# Spin-layer locking in a 2H dichalcogenide bilayer

The valence-band edge of a 2H bilayer at the corners $\pm K$ of the Brillouin zone is described below by one orbital per layer, two spin directions, a spin splitting $S$ within each layer and a hopping $h$ between the layers. The result is a pair of spin-degenerate levels separated by $\sqrt{S^2+4h^2}$. In each level a state of definite spin resides mainly in one layer if $S$ is large compared with $h$, and the preferred layer is reversed when the spin or the valley is reversed.

## Premises and conventions

The layer index is $l=+1$ for the top layer and $l=-1$ for the bottom layer. The spin index $s=\pm1$ gives the spin component along the layer normal in units of $\hbar/2$. The valley index $\tau=\pm1$ denotes $\pm K$. The matrices $\sigma_x,\sigma_z$ act on the layer index, so that $\sigma_z$ has the eigenvalue $l$, and $s_z$ has the eigenvalue $s$. Energies are electron energies. The premises are as follows.

1. In each valley the state space is spanned by four orthonormal states, each a product of a layer orbital $\phi_l$ and a spinor $\chi_s$.
2. The Hamiltonian $H$ is invariant under time reversal $T$ and under the inversion $P$ about a centre midway between the layers. The inversion exchanges the layers, exchanges the valleys and leaves the spin unchanged.
3. $H$ is invariant under a rotation $R$ by $2\pi/3$ about an axis normal to the layers. At a given valley both orbitals $\phi_l$ have the same eigenvalue $\lambda$ of $R$.
4. Each layer in the bilayer keeps the monolayer spin splitting $S>0$. The valley called $K$ is the one in which spin up has the higher energy in the top layer.

## The Hamiltonian at one valley

**Spin is conserved.** At $K$ the basis state with spin $s$ has the rotation eigenvalue

$$
r_s=\lambda\,e^{-i\pi s/3},
$$

in either layer. Since $R$ is unitary and commutes with $H$, any matrix element between basis states $a$ and $b$ satisfies

$$
\langle a|H|b\rangle=\langle Ra|H|Rb\rangle=r_a^{*}r_b\,\langle a|H|b\rangle .
$$

For opposite spins $r_a^{*}r_b=e^{\pm 2\pi i/3}\neq1$, so the matrix element vanishes. This holds within a layer and between layers. $H$ therefore splits into two blocks, one for each spin, and each block is a $2\times2$ matrix in the layer index.

**The two blocks are related.** The product $\Theta=PT$ is antiunitary and commutes with $H$. Time reversal exchanges the valleys and flips the spin; inversion exchanges the valleys again and exchanges the layers. Hence $\Theta$ maps the space at $K$ onto itself while it reverses both $l$ and $s$. Writing the states as $|l,s\rangle$, one may fix the phases of the spin-down states by

$$
|{-},\downarrow\rangle=\Theta|{+},\uparrow\rangle,\qquad
|{+},\downarrow\rangle=\Theta|{-},\uparrow\rangle .
$$

For an antiunitary operator that commutes with $H$,

$$
\langle\Theta a|H|\Theta b\rangle=\langle a|H|b\rangle^{*}.
$$

With $a=b$ this gives the diagonal relations

$$
\langle{-},\downarrow|H|{-},\downarrow\rangle=\langle{+},\uparrow|H|{+},\uparrow\rangle,\qquad
\langle{+},\downarrow|H|{+},\downarrow\rangle=\langle{-},\uparrow|H|{-},\uparrow\rangle .
$$

Let $E_0$ be the mean of the two spin energies in the top layer. By premise 4 these energies are $E_0\pm S/2$ for spin up and down. The diagonal relations then fix the bottom layer, and all four energies are

$$
\langle l,s|H|l,s\rangle=E_0+\tfrac12\,l\,s\,S .
$$

The order of the spins in the bottom layer is thus opposite to that in the top layer.

For the hopping, let $h=\langle{-},\uparrow|H|{+},\uparrow\rangle$. The phase of $|{-},\uparrow\rangle$ is still free and is chosen so that $h$ is real and $h\ge0$. Setting $a=|{+},\uparrow\rangle$ and $b=|{-},\uparrow\rangle$ gives

$$
\langle{-},\downarrow|H|{+},\downarrow\rangle
=\langle{+},\uparrow|H|{-},\uparrow\rangle^{*}
=\langle{-},\uparrow|H|{+},\uparrow\rangle=h .
$$

Both spins therefore have the same hopping.

**The other valley.** Let the basis at $-K$ be obtained from that at $K$ by $T$, which reverses $s$ and leaves $l$ unchanged. The diagonal energies at $-K$ follow from those at $K$ on replacing $s$ by $-s$, and the real hopping $h$ is unchanged. For both valleys and both spins,

$$
H_{\tau s}=E_0+\frac{S}{2}\,\tau s\,\sigma_z+h\,\sigma_x
=\begin{pmatrix}E_0+\tau sS/2 & h\\ h & E_0-\tau sS/2\end{pmatrix}.
$$

## Energies and spin degeneracy

The matrices obey $\sigma_x^2=\sigma_z^2=1$ and $\sigma_x\sigma_z+\sigma_z\sigma_x=0$. When $H_{\tau s}-E_0$ is squared, the cross terms cancel. Since $(\tau s)^2=1$,

$$
(H_{\tau s}-E_0)^2=\frac{S^2}{4}+h^2=\frac{\Delta^2}{4},\qquad
\Delta=\sqrt{S^2+4h^2}.
$$

Each eigenvalue of $H_{\tau s}-E_0$ is therefore $+\Delta/2$ or $-\Delta/2$. The trace of this $2\times2$ matrix is zero, so each sign occurs once:

$$
E_\nu=E_0+\frac{\nu}{2}\sqrt{S^2+4h^2},\qquad \nu=\pm1 .
$$

The energies do not contain $s$. Each valley thus has an upper and a lower level separated by $\Delta$, and each level contains one state of each spin. The degeneracy also follows from symmetry: $\Theta$ commutes with $H$ and turns a state of spin $s$ into an orthogonal state of spin $-s$ with the same energy.

## Layer polarisation

The layer polarisation of a state is the expectation value of $\sigma_z$, which is the probability of finding the electron in the top layer minus that of finding it in the bottom layer. Because $H_{\tau s}-E_0$ has the eigenvalues $\pm\Delta/2$, the projector on the state with index $\nu$ is

$$
\Pi_\nu=\frac12\left[1+\frac{2\nu}{\Delta}\,(H_{\tau s}-E_0)\right]
=\frac12\left[1+\frac{\nu}{\Delta}\left(\tau s\,S\,\sigma_z+2h\,\sigma_x\right)\right].
$$

It gives 1 on the eigenvector with eigenvalue $\nu\Delta/2$ and 0 on the other. With $\operatorname{tr}\sigma_z=0$, $\operatorname{tr}\sigma_z^2=2$ and $\operatorname{tr}\sigma_z\sigma_x=0$,

$$
\langle\sigma_z\rangle_{\nu\tau s}=\operatorname{tr}(\sigma_z\Pi_\nu)
=\nu\,\tau\,s\,\frac{S}{\sqrt{S^2+4h^2}} .
$$

The magnitude $p=S/\Delta$ is the same for all these states. The sign is reversed by a change of spin, of valley or of level. The probabilities of finding the electron in the favoured and in the other layer are

$$
w_>=\frac{1+p}{2},\qquad w_<=\frac{1-p}{2}.
$$

For $h\to0$ the polarisation $p$ tends to 1 and each state is confined to one layer. For $S\to0$ at fixed $h>0$, $p$ tends to 0 and each state is shared equally. Expansion in $h/S$ gives $p=1-2h^2/S^2+\dots$, so that $w_<=h^2/S^2+\dots$: the leakage into the other layer begins at second order in the hopping.

The full polarisation $p=S/\Delta$ is compared with its second-order expansion $1-2h^2/S^2$ in the figure, as a function of $h/S$, the only parameter on which $p$ depends. The two curves merge at small $h/S$. At larger ratios the expansion falls increasingly below the full result and so overestimates the leakage into the other layer.

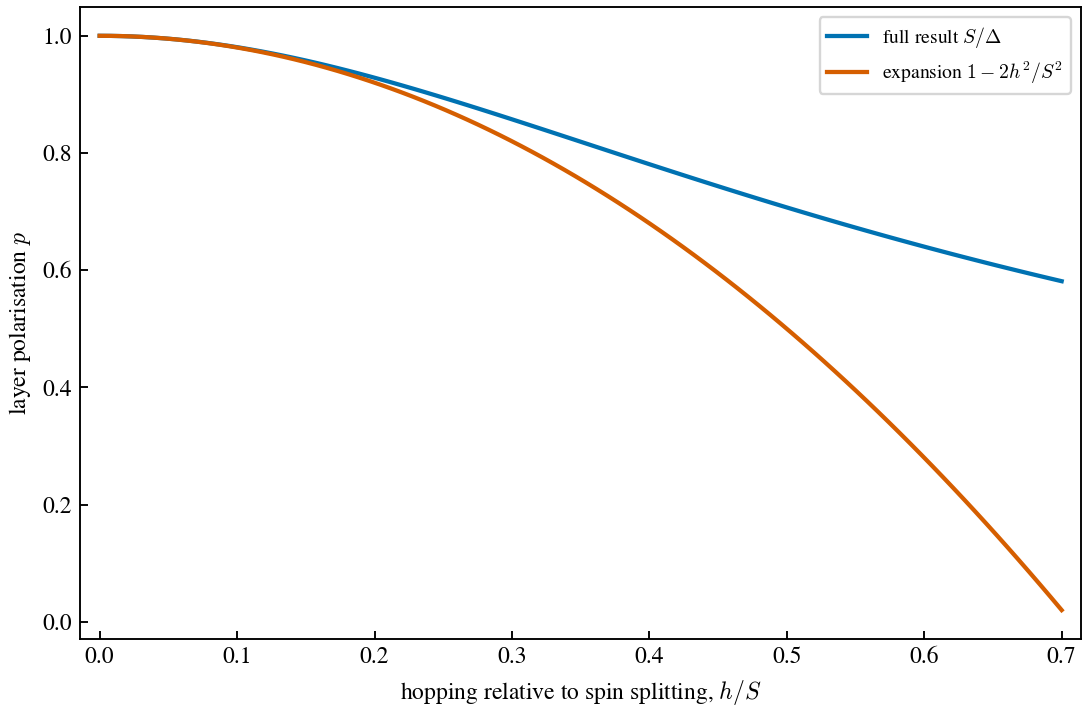

## What is locked in a degenerate level

Because each level is degenerate, superpositions of its two spin states are also eigenstates. Let

$$
|\psi\rangle=\alpha|\nu,\uparrow\rangle+\beta|\nu,\downarrow\rangle,\qquad |\alpha|^2+|\beta|^2=1 .
$$

The operator $\sigma_z$ conserves spin, so it has no matrix element between the two terms, and

$$
\langle\psi|\sigma_z|\psi\rangle=\nu\tau p\left(|\alpha|^2-|\beta|^2\right)=\nu\tau p\,\langle\psi|s_z|\psi\rangle .
$$

A state with equal weights of both spins has no layer polarisation. The product $s_z\sigma_z$, in contrast, has the same expectation value in both spin states, because $s^2=1$. Hence

$$
\langle\psi|s_z\sigma_z|\psi\rangle=\nu\,\tau\,p
$$

for every state of the level. This correlation between spin and layer is the spin-layer locking, and it does not depend on the basis chosen within the level.

## Splitting by a potential between the layers

Let a gate raise the electron energy in the top layer by $U/2$ and lower it in the bottom layer by $U/2$, with $S$ and $h$ unchanged. The added term $U\sigma_z/2$ changes sign under $P$, so $\Theta$ is no longer a symmetry. The coefficient of $\sigma_z$ becomes $(\tau sS+U)/2$. Since $(\tau sS+U)^2=(S+\tau sU)^2$, the same squaring argument gives

$$
E_{\nu\tau s}=E_0+\frac{\nu}{2}\sqrt{(S+\tau sU)^2+4h^2}.
$$

In the upper level the energy of the state with $s=\tau$ minus that of the state with $s=-\tau$ is $\delta=(A_+-A_-)/2$, where $A_\pm=\sqrt{(S\pm U)^2+4h^2}$. Multiplication and division by $A_++A_-$, together with $A_+^2-A_-^2=4SU$, yield

$$
\delta=\frac{2SU}{A_++A_-}.
$$

As $U\to0$, both roots tend to $\Delta$ and $\delta/U\to S/\Delta=p$. The layer polarisation is therefore the initial rate at which the potential difference lifts the spin degeneracy.

## Numerical illustration

Consider a model of a WSe$_2$ bilayer with an assumed splitting $S=$ 0.46 eV and an assumed hopping $h=$ 0.067 eV. The level separation is

$$
\Delta=\sqrt{S^2+4h^2}=0.4791\ \text{eV},
$$

which exceeds $S$ by 19.1 meV. The layer polarisation of a state of definite spin and valley has the magnitude

$$
p=\frac{S}{\Delta}=0.960.
$$

The electron is found in the favoured layer with a probability of 98.0 % and in the other layer with a probability of 2.00 %. In the upper level at $K$ the spin-up state favours the top layer and the spin-down state the bottom layer; at $-K$ the assignment is reversed.

For a potential-energy difference $U=$ 20 meV between the layers, the upper level splits into two spin states separated by $\delta=$ 19.2 meV. These values belong to the model with the assumed $S$ and $h$.